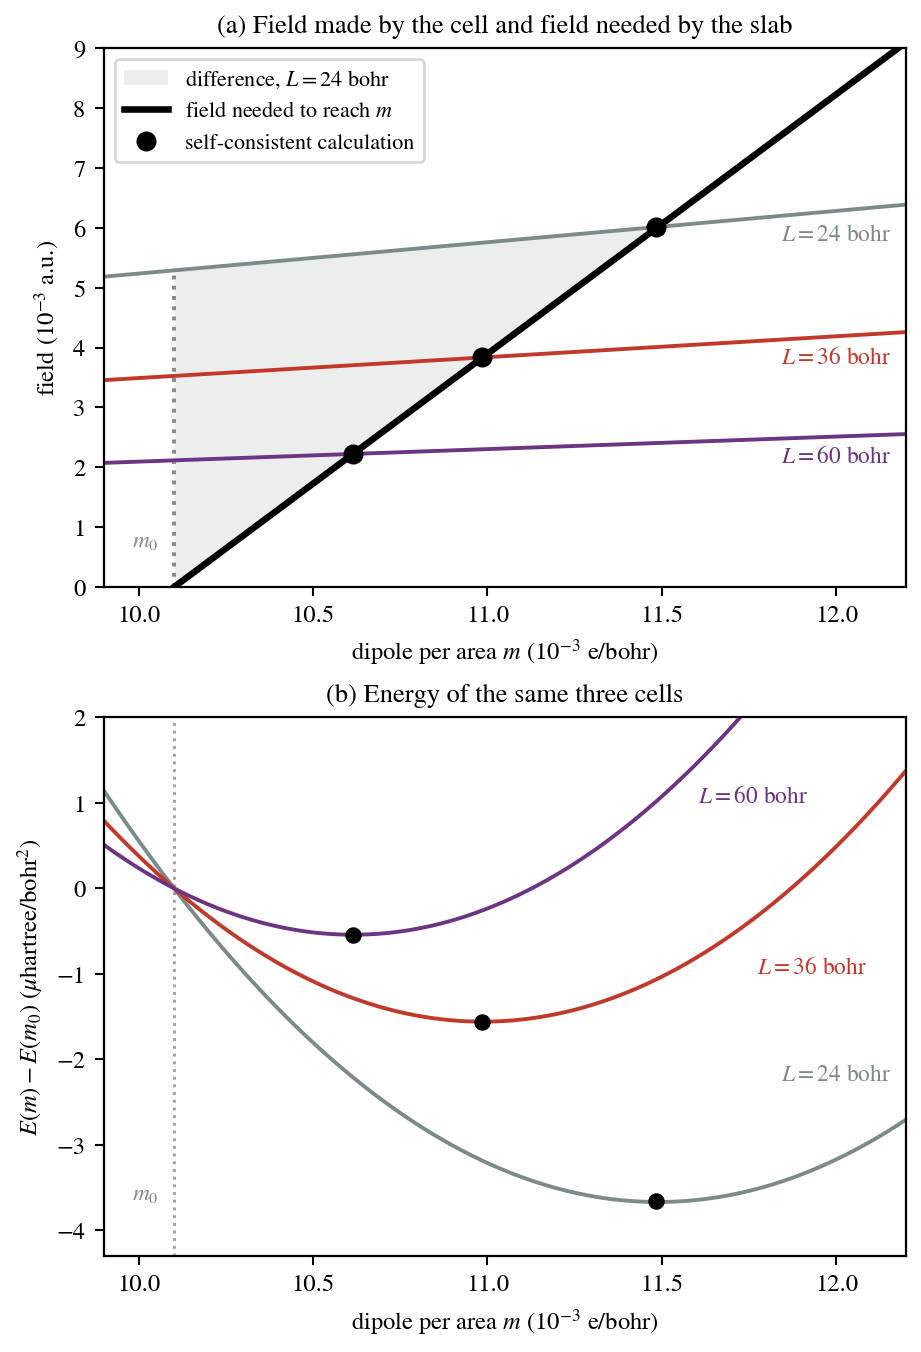

**Exercise**

A neutral slab with dipole per area $m$ is repeated along its normal with repeat length $L$. Forcing the potential to be periodic puts a field $4\pi m/L$ across the slab: these are the coloured lines in panel (a). The slab is a model with Hartree electrons, not a particular material. Isolated, it has dipole $m_0$ and polarizability per area $\alpha$. For a linear response, the energy per area in atomic units is

$$E(m)=E_0+\frac{(m-m_0)^2}{2\alpha}-\frac{2\pi m^2}{L},$$

where $E_0$ is the energy of the isolated slab.

Cover panel (b) and use panel (a) alone.

1. For $L=24$ bohr, how much does the energy change as the dipole goes from $m_0$ to its self-consistent value?
2. For $L=60$ bohr, at which other dipole is the energy the same as at $m_0$?
3. From $L=24$ to $L=60$ bohr, the repeat length grows by a factor of 2.5. By what factor does the energy change of part 1 shrink?

Then uncover panel (b) and check.

**Solution**

**1.** Differentiate the energy:

$$\frac{dE}{dm}=\frac{m-m_0}{\alpha}-\frac{4\pi m}{L}.$$

The first term is the black line, the field needed to hold the slab at $m$. The second is the coloured line. The slope of the energy is therefore the vertical distance between two lines in panel (a), and the energy change is the area between them, negative where the coloured line is on top.

For $L=24$ bohr this area is the shaded triangle. Its dotted side is about 5.3 long, and the black dot lies about 1.4 to the right of that side:

$$\Delta E\approx-\tfrac12\,(5.3\times10^{-3})(1.4\times10^{-3})\approx-3.7\times10^{-6}\ \text{hartree/bohr}^2.$$

Compare this with the depth of the grey minimum in panel (b).

**2.** Right of the purple crossing, the black line is on top and the energy rises again. It is back at its starting value when the triangle opening on the right has the same area as the one on the left. Between the same two straight lines, equal areas mean equal widths. The crossing lies about 0.5 beyond $m_0$, so go another 0.5: $m\approx11.1\times10^{-3}$ e/bohr. In panel (b), follow the purple curve up to zero.

**3.** The purple triangle has a side of about 2.1 and a width of about 0.5, so its area is about 0.53. The factor is $3.7/0.53\approx7$, far more than 2.5, because a longer cell shrinks both the height and the width of the triangle.

This is only the energy gained by polarizing the slab. Each curve in panel (b) starts from its own $E(m_0)$, which hides the shift $-2\pi m_0^2/L$ of a slab with fixed dipole. That larger part shrinks only by 2.5, so the total energy error heals much more slowly than the minima in panel (b) suggest.